THERMAL TRANSPIRATION ERROR OF A HEATED GAUGE NEAR THE VISCOUS REGIME

1. System and conventions

A chamber holds silane at pressure p₁. A long tube of inner radius a joins it to a closed gauge volume at pressure p₂. The tube wall is at T₁ at the chamber end and at T₂ > T₁ at the gauge end. The gauge reads the true pressure p₂ in its own volume. The wanted pressure is p₁, so the gauge error is

e = p₂ − p₁.

Axis x runs along the tube from chamber to gauge. Radius r is measured from the tube axis. Near the wall, y = a − r is the distance from the wall into the gas. A prime on p or T means d/dx.

Symbols: m molecular mass, M molar mass, k Boltzmann constant, R gas constant, ρ mass density, μ viscosity, v axial gas velocity, θ = kT/m. Since k/m = R/M, the ideal gas law reads

p = ρθ = ρRT/M. (1)

2. Premises

P1. The gas is ideal. It neither reacts in the tube nor is taken up by the walls, and the state is steady.

P2. The tube is long: end effects are dropped, T rises monotonically along x, and p, T, ρ and μ are uniform over each cross-section. Inertia and axial viscous stresses are dropped.

P3. The wall reflects diffusely: leaving molecules have zero mean tangential velocity.

P4. Molecules arriving at the wall have the velocity distribution of the adjoining gas (Maxwell's assumption). The wall is treated as locally flat.

P5. That distribution is a Maxwellian with corrections linear in heat flux and shear stress. Products of v, heat flux and stress are dropped.

P6. The heat flux carried by translational energy is

q = −(15/4)(k/m) μ T′. (2)

The internal energy of silane adds to the total heat flux, but the velocity distribution of P5 contains the translational part q.

P7. The slip length ℓ, derived below, is small compared with a. The final law is the leading term for ℓ/a → 0.

3. Distribution at the wall

Let c be the molecular velocity and C = c − v its value relative to the gas, with v along x. Let f₀ be the Maxwellian in C, and let P be the flux of x-momentum in the +y direction:

P = −μ dv/dy. (3)

By P5,

f = f₀ [1 + (q Cx/(pθ)) (C²/(5θ) − 1) + P Cx Cy/(pθ)]. (4)

Check of the heat-flux term. Write ⟨…⟩ for the average over f₀. The angular average of Cx² is C²/3, and ⟨C⁴⟩ = 15θ², ⟨C⁶⟩ = 105θ³. Therefore

½⟨C²Cx² (C²/(5θ) − 1)⟩ = ½(7θ² − 5θ²) = θ².

Multiplication by ρq/(pθ) = q/θ² returns q. The same term leaves the mean velocity unchanged, because

⟨Cx² (C²/(5θ) − 1)⟩ = θ − θ = 0.

Check of the stress term. ρ⟨Cx²Cy²⟩P/(pθ) = ρθ²P/(pθ) = P.

4. Tangential momentum balance at the wall

Arriving molecules have Cy < 0. Reflected molecules carry no tangential momentum by P3. The whole flux P is therefore carried by the arriving half:

P = ∫ over Cy < 0 of m (v + Cx) Cy f d³C. (5)

Write ⟨…⟩₋ for an average over f₀ with the integration restricted to Cy < 0, without renormalising. With s = √(θ/(2π)), the Gaussian integrals are

⟨Cy⟩₋ = −s,
⟨Cy³⟩₋ = −2θs.

The unrestricted components have ⟨Cx²⟩ = ⟨Cz²⟩ = θ and ⟨Cx⁴⟩ = 3θ².

Three terms remain in (5).

(i) Gas velocity: ρv⟨Cy⟩₋ = −ρsv.

(ii) Stress: the integrand Cx²Cy² is even in Cy, so half the velocity space gives P/2.

(iii) Heat flux: first expand C² = Cx² + Cy² + Cz²,

⟨Cx²Cy C²⟩₋ = −s(3θ² + 2θ² + θ²) = −6θ²s.

Hence

⟨Cx²Cy (C²/(5θ) − 1)⟩₋ = −(6/5)θs + θs = −θs/5.

Multiplication by q/θ² gives −qs/(5θ).

The term of f₀ proportional to Cx alone vanishes because it is odd in Cx. The products of v with q and with P are dropped by P5.

Equation (5) becomes

P = −ρsv + P/2 − qs/(5θ).

Solve for v, the gas velocity at the wall:

v(wall) = −q/(5ρθ) − P/(2ρs). (6)

Insert (2) and (3):

v(wall) = u + ℓ dv/dy, (7)

u = (3/4) (μ/(ρT)) T′, (8)

ℓ = μ/(2ρs) = (μ/p) √(πRT/(2M)). (9)

Equation (8) is thermal creep. Its coefficient is 3/4 = (15/4)/5. It has the sign of T′: the gas at the wall is driven from cold to hot. The second term of (7) is slip caused by shear.

5. Velocity profile in the tube

Take a gas cylinder of radius r and length dx. The pressure force on its ends is −πr²p′dx. The viscous force on its side is 2πr μ(dv/dr)dx. By P2 they sum to zero:

dv/dr = r p′/(2μ). (10)

Integrate from r to a:

v(r) = v(wall) − (a² − r²)p′/(4μ). (11)

The mean over the cross-section is

v̄ = (2/a²) ∫₀ᵃ v r dr = v(wall) − a²p′/(8μ). (12)

At the wall dv/dy = −dv/dr = −a p′/(2μ). Equation (7) then gives

v(wall) = u − ℓa p′/(2μ),

and (12) becomes

v̄ = u − (a²p′/(8μ)) (1 + 4ℓ/a). (13)

6. Condition of zero net flow

The gauge volume is closed and the state is steady. No net mass crosses any section of the tube, so πa²ρv̄ = 0. With (8) and (13),

(a²p′/(8μ)) (1 + 4ℓ/a) = (3/4) (μ/(ρT)) T′.

Multiply by 8μ/a²:

p′ (1 + 4ℓ/a) = 6μ²T′/(ρTa²).

From (1), ρT = pM/R. Since T is monotonic, x can be replaced by T as the variable:

(1 + 4ℓ/a) p dp/dT = 6Rμ²/(Ma²). (14)

Take the leading term for ℓ/a → 0:

p dp = (6R/(Ma²)) μ(T)² dT. (15)

Zero net flow is not zero velocity. At this order p′ = 8μu/a², and (11) gives

v(r) = u (2r²/a² − 1).

Gas creeps toward the gauge along the wall and returns along the axis with equal speed. The velocity changes sign at r = a/√2.

7. Integrated law

Integrate (15) from the chamber (p₁, T₁) to the gauge (p₂, T₂). The left side gives (p₂² − p₁²)/2. Therefore

p₂² − p₁² = B,

B = (12R/(Ma²)) ∫ μ(T)² dT, taken from T₁ to T₂. (16)

Consequences:

a) B > 0 for T₂ > T₁. The heated gauge reads high.

b) Neither the tube length nor the shape of T(x) enters B. The end temperatures do.

c) At fixed gas and temperatures, B ∝ 1/a². Doubling the radius divides B by 4.

d) The chamber pressure follows from the reading:

p₁ = √(p₂² − B). (17)

8. How the error falls with pressure

Factor p₂² − p₁² = (p₂ − p₁)(p₂ + p₁):

e = B/(p₂ + p₁). (18)

For ideal gas viscosity taken as a function of T alone, B does not depend on pressure. As p₂ grows, p₁/p₂ → 1 and

e → B/(2p₂),
e/p₂ → B/(2p₂²). (19)

The absolute error falls as 1/p. The relative error falls as 1/p².

The same result in terms of slip length: (9) gives Rμ²/(Mp²) = 2ℓ²/(πT). Division of (15) by p² then yields

dp/p = (12/π) (ℓ/a)² dT/T. (20)

The relative pressure change is of second order in ℓ/a.

9. Bound on the effect of shear slip

Equation (14) also tells how much the dropped factor 1 + 4ℓ/a can change the answer within P1 to P6. Keep the reading p₂ fixed. Let p₁* be the chamber pressure obtained from (14), and p₁ the one from (17).

Step 1. The factor exceeds 1, so p₂² − p₁*² < B. Hence p₁* > p₁.

Step 2. The right side of (14) is positive, so p rises toward the gauge. Everywhere in the tube p ≥ p₁* > p₁.

Step 3. Let μ rise with T. Then μ√T is largest at T₂, and (9) gives everywhere

4ℓ/a ≤ ε, with ε = (4μ(T₂)/(ap₁)) √(πRT₂/(2M)). (21)

Step 4. Use this bound in (14) and integrate:

B/(1 + ε) ≤ p₂² − p₁*² < B. (22)

Shear slip lowers the error. The reduction of p₂² − p₁² is by a factor no smaller than 1/(1 + ε).

10. Viscosity law for the illustration

Let the viscosity follow a power law with reference temperature T₀:

μ(T) = μ₀ (T/T₀)^ω, with ω > 0.

Then μ² = μ₀²(T/T₀)^(2ω), and

∫ μ² dT = (μ₀²T₀/(2ω + 1)) [(T₂/T₀)^(2ω+1) − (T₁/T₀)^(2ω+1)]. (23)

11. Numerical illustration: silane chamber, heated gauge

Given conditions:

zero of the Celsius scale: 273.15 K
gauge temperature: 80 °C, so T₂ = 353.15 K
chamber-end temperature: 25 °C, so T₁ = 298.15 K
tube radius: a = 5 mm
gauge reading: p₂ = 50 Pa
molecular mass of SiH₄: m = 32.117 amu

The viscosity is that of a model gas. Assumed parameters: μ₀ = 1.2 × 10⁻⁵ Pa s at T₀ = 300 K, and ω = 0.9. The results below belong to this model gas with the molecular mass of silane.

Step 1. Equation (23) gives ∫ μ² dT = 9.20 × 10⁻⁹ Pa² s² K.

Step 2. Equation (16), with R/M = k/m, gives B = 1.14 Pa².

Step 3. Equation (17) gives the chamber pressure p₁ = 49.989 Pa.

Step 4. Equation (18) gives the error e = 0.0114 Pa. The gauge reads high by 0.0229 % of its reading.

Step 5. Equation (21) gives ε = 0.0843. With shear slip kept, (22) places the error between 0.0105 Pa and 0.0114 Pa.

Step 6. Double the reading to 100 Pa at the same temperatures. B is unchanged, and (18) gives e = 0.00571 Pa. The absolute error has halved to within one part in a thousand, as the 1/p law (19) requires.

Step 6 is extended here to a range of readings: the error e from (18) is plotted against p₂ on logarithmic axes for tube radii of 5 mm and 10 mm, with the same model gas and the end temperatures held at 25 °C and 80 °C. Both curves fall as nearly straight lines of slope −1, the 1/p law. Doubling the radius lowers the error by a factor of about 4 at every reading.

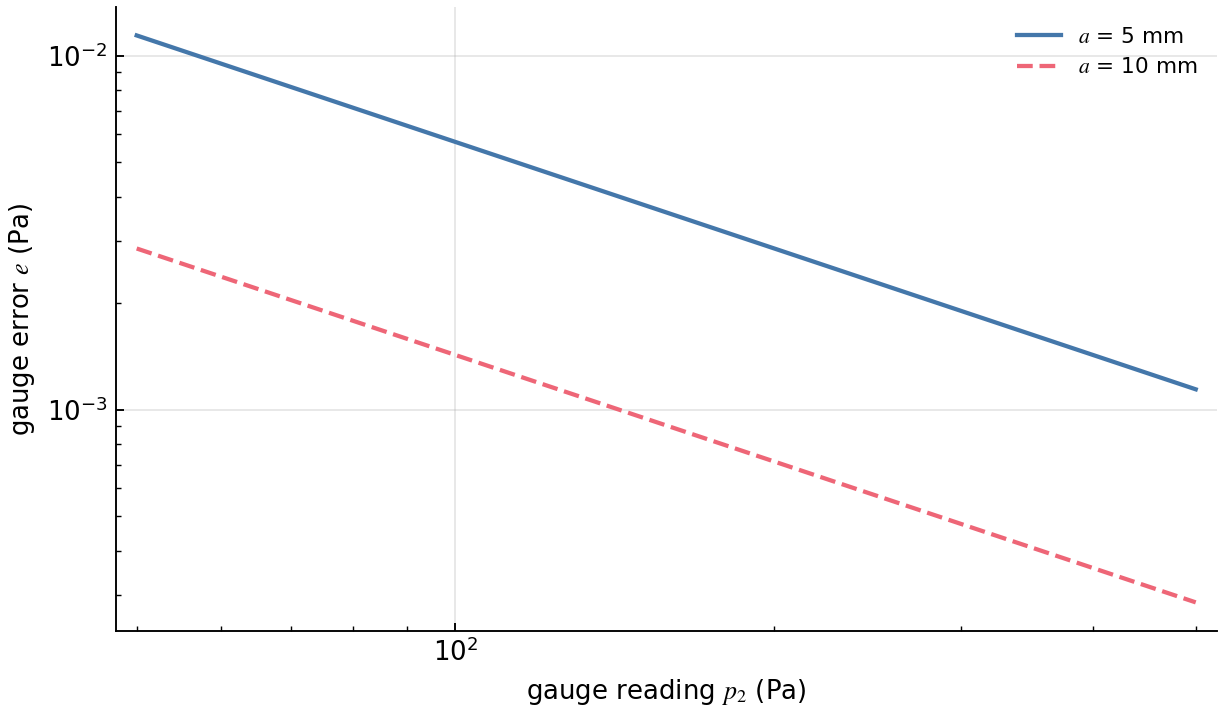

